COMPOSITION RESOLUTION OF A FINITE SUPERCYCLE

A supercycle contains a whole number of cycles, so it offers a finite list of film compositions. This guide derives how far a target composition can lie from the nearest entry on that list when the two kinds of cycle deposit different numbers of cations. At each "Predict" line, stop and write down your answer before reading on.

1. Premises and notation

The film is a mixed oxide of strontium and titanium. One supercycle has N cycles: m strontium oxide cycles and N − m titanium oxide cycles, where N is fixed and m is any whole number from 0 to N.

Premise 1. Each strontium oxide cycle adds a strontium atoms per unit area, and each titanium oxide cycle adds b titanium atoms per unit area. Both a and b are positive.

Premise 2. Mixing is ideal: a and b do not depend on m or on the order of the cycles, and no cycle removes cations deposited earlier.

Premise 3. The film consists of complete supercycles, and its composition is the cation fraction averaged over the film,

x = Sr/(Sr + Ti).

Three ratios carry the argument:

f = m/N, the strontium cycle fraction,
s = a/b, the uptake ratio,
R = the larger of s and 1/s, so that R ≥ 1.

The claim is that for every target composition t between 0 and 1 there is an m for which

|x − t| ≤ R/(2N).

2. From cycles to composition

Predict: if half of the cycles are strontium oxide cycles, is half of the cations strontium?

Count the atoms. One supercycle deposits m·a strontium atoms and (N − m)·b titanium atoms per unit area. Every supercycle deposits the same amounts, so the number of supercycles cancels:

x = m·a / [m·a + (N − m)·b].

Divide numerator and denominator by N·b:

x(f) = s·f / D(f), with D(f) = (1 − f) + s·f = 1 + (s − 1)·f.

At f = 1/2 this gives x = s/(1 + s), which equals 1/2 if and only if s = 1. With unequal uptake, cycle fraction and cation fraction differ there.

The denominator D(f) is a weighted mean of 1 and s, with weights 1 − f and f. It therefore lies between 1 and s for every f from 0 to 1. In particular it is positive, and it is never smaller than the lesser of 1 and s. Section 4 uses this fact.

3. How a change of cycle fraction changes the composition

Predict: take two cycle fractions f and g. Which terms cancel when you subtract x(g) from x(f)?

Put both fractions over a common denominator:

x(f) − x(g) = s·[f·D(g) − g·D(f)] / [D(f)·D(g)].

Expand the bracket:

f·D(g) − g·D(f) = f + (s − 1)·f·g − g − (s − 1)·f·g = f − g.

The product terms cancel, leaving

x(f) − x(g) = s·(f − g) / [D(f)·D(g)].   (A)

Two consequences follow.

First, the right side is positive when f > g, so x rises strictly with f. Since x(0) = 0, x(1) = 1 and x is continuous, each target t belongs to one cycle fraction f*. Solving t·[1 + (s − 1)·f*] = s·f* for f* gives

f* = t / [t + s·(1 − t)].   (B)

Second, dividing (A) by f − g and letting g approach f gives the slope

dx/df = s / D(f)².

4. The greatest slope

Predict: suppose strontium has the larger uptake, s > 1. Is the composition most sensitive to the cycle fraction near pure titanium oxide or near pure strontium oxide?

The slope is greatest where D is least.

If s > 1, D rises from 1 at f = 0 to s at f = 1. The greatest slope is at f = 0, the titanium oxide end, and equals s = R.

If s < 1, D falls from 1 at f = 0 to s at f = 1. The greatest slope is at f = 1, the strontium oxide end, and equals s/s² = 1/s = R.

If s = 1, the slope is 1 = R throughout.

In each case the greatest slope of x against f is R. For unequal uptake it occurs at the end where the film consists of the cation with the smaller uptake. One cycle of the other kind then brings in the larger dose.

The same lower limit on D applies to both factors in (A). Their product is at least the square of the lesser of 1 and s, so

|x(f) − x(g)| ≤ R·|f − g|.   (C)

5. Rounding to a whole number of cycles

Predict: the ideal number of strontium oxide cycles is N·f*, which need not be whole. How far away is the nearest whole number?

At most 1/2. Because N·f* lies between 0 and N, a nearest whole number m can be chosen in the permitted range. Hence

|m/N − f*| ≤ 1/(2N).

Insert f = m/N and g = f* into (C), and use x(f*) = t:

|x(m/N) − t| ≤ R·|m/N − f*| ≤ R/(2N).

This proves the claim.

The permitted values include m = 0 and m = N, the two binary oxides. If N ≥ 2 and both cations must be present, m runs from 1 to N − 1. The same proof then covers every target between x(1/N) and x(1 − 1/N), because N·f* lies between 1 and N − 1.

6. The worst target

Predict: can the error actually reach R/(2N)?

Look at the list of available compositions, x₀ = 0, x₁, …, x_N = 1, where x_m = x(m/N). Every target lies in a gap between two neighbours, and its distance from the nearer neighbour is at most half that gap. The midpoint of the widest gap is therefore a worst target.

Setting f = (m + 1)/N and g = m/N in (A) gives the gap

x_(m+1) − x_m = s / [N·D(m/N)·D((m + 1)/N)].

For s ≥ 1, D does not decrease with f, so no gap is wider than the first one, m = 0. There D(0) = 1 and D(1/N) = (N + s − 1)/N, so the gap is

x₁ − x₀ = s/(N + s − 1).

For s < 1, exchange the roles of the two cations. The titanium fraction 1 − x has the same form as x, with m replaced by N − m and s replaced by 1/s. The gaps are unchanged in width and appear in reverse order. Both cases are covered by

widest gap = R/(N + R − 1).

With the nearest available composition chosen, the largest error over all targets is

E = R / [2·(N + R − 1)].   (D)

Since R − 1 ≥ 0, E ≤ R/(2N), with equality if and only if R = 1. For unequal uptake the simple bound holds but is not reached.

Predict: does rounding N·f* to the nearest whole number select the nearest composition as well?

Not for every target. Take s > 1 and the first gap. Rounding switches from m = 0 to m = 1 at f* = 1/(2N), which corresponds to the composition

x(1/(2N)) = s/(2N + s − 1).

The midpoint of the gap is s/(2N + 2s − 2), which is smaller. For a target between these two values, rounding selects m = 0 although m = 1 is closer in composition. To obtain the error guaranteed by (D), compute x for the two whole numbers that enclose N·f* and keep the closer one. Either way of choosing satisfies R/(2N).

7. Choosing the length of the supercycle

Predict: if every target must be met within a tolerance δ > 0, what does the bound require of N?

The condition R/(2N) ≤ δ gives

N ≥ R/(2δ),

which is sufficient. Rearranging E ≤ δ from (D) gives

N ≥ R/(2δ) − (R − 1),

which is both sufficient and necessary if all targets from 0 to 1 are to be met. In both cases N is the smallest positive whole number that satisfies the inequality.

8. Numerical illustration: Sr-Ti oxide

Consider a model process with an assumed uptake of a = 3 strontium atoms per nm² in each strontium oxide cycle and an assumed uptake of b = 1.2 titanium atoms per nm² in each titanium oxide cycle. The results below belong to this model. The supercycle has N = 10 cycles, and the target is equal numbers of both cations, t = 0.5.

The uptake ratio is s = 2.5. It is larger than 1, so R = 2.5.

Predict: will the target need more or fewer strontium oxide cycles than titanium oxide cycles?

Fewer, because each one deposits more cations. Equation (B) gives f* = 0.286, so the ideal number of strontium oxide cycles is N·f* = 2.86. The two enclosing whole numbers give:

m = 2: x = 0.385
m = 3: x = 0.517

The closer choice is m = 3, with 7 titanium oxide cycles. Its error is |x − t| = 0.0172.

The guarantee for an arbitrary target is R/(2N) = 0.125, and the largest error from (D) is E = 0.109. The error at the chosen target is smaller than both. A worst target is x = 0.109, midway between pure titanium oxide and the film with one strontium oxide cycle per supercycle, whose composition is x₁ = 0.217.

The plot below shows the composition x against the cycle fraction f for s = 2.5, with the compositions available at N = 10 marked and the line for equal uptake added for comparison. The marked compositions are evenly spaced in f but not in x: the gaps in x are widest at the titanium oxide end and shrink steadily towards the strontium oxide end. The target t = 0.5 lies just below the composition for m = 3.

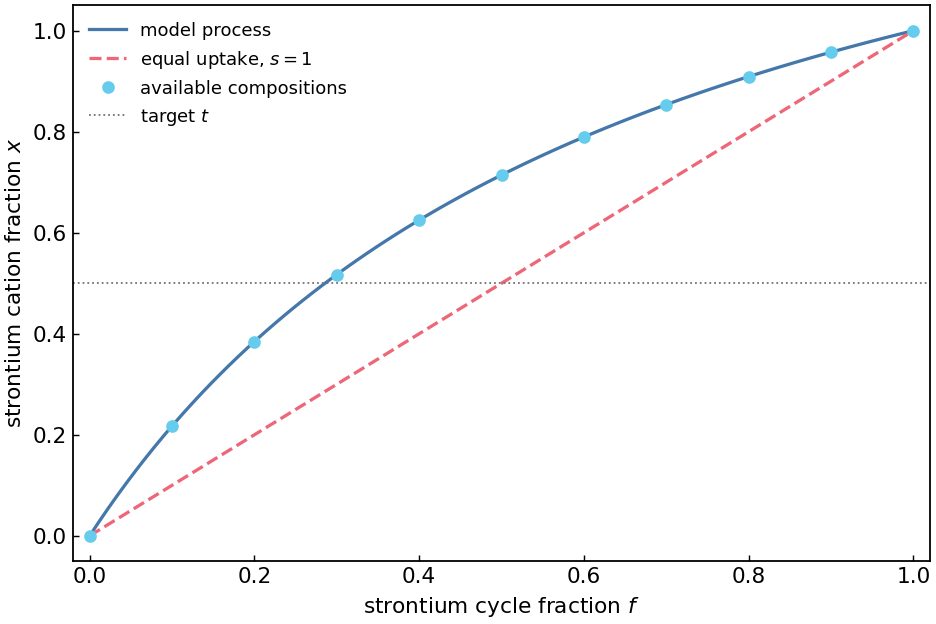

Predict: must a shorter supercycle give a larger error at the same target?

Try N = 7. Now N·f* = 2, a whole number. With 2 strontium oxide cycles and 5 titanium oxide cycles, the model deposits equal numbers of the two cations and meets the target without error. The bound R/(2N) has meanwhile risen to 0.179. It limits the error over all targets; the error at one target depends on how close N·f* lies to a whole number.

Finally, require every target from 0 to 1 to be met within δ = 0.03. The simple bound asks for N = 42 cycles. The condition from (D) shows that N = 41 is enough and that one cycle fewer is not.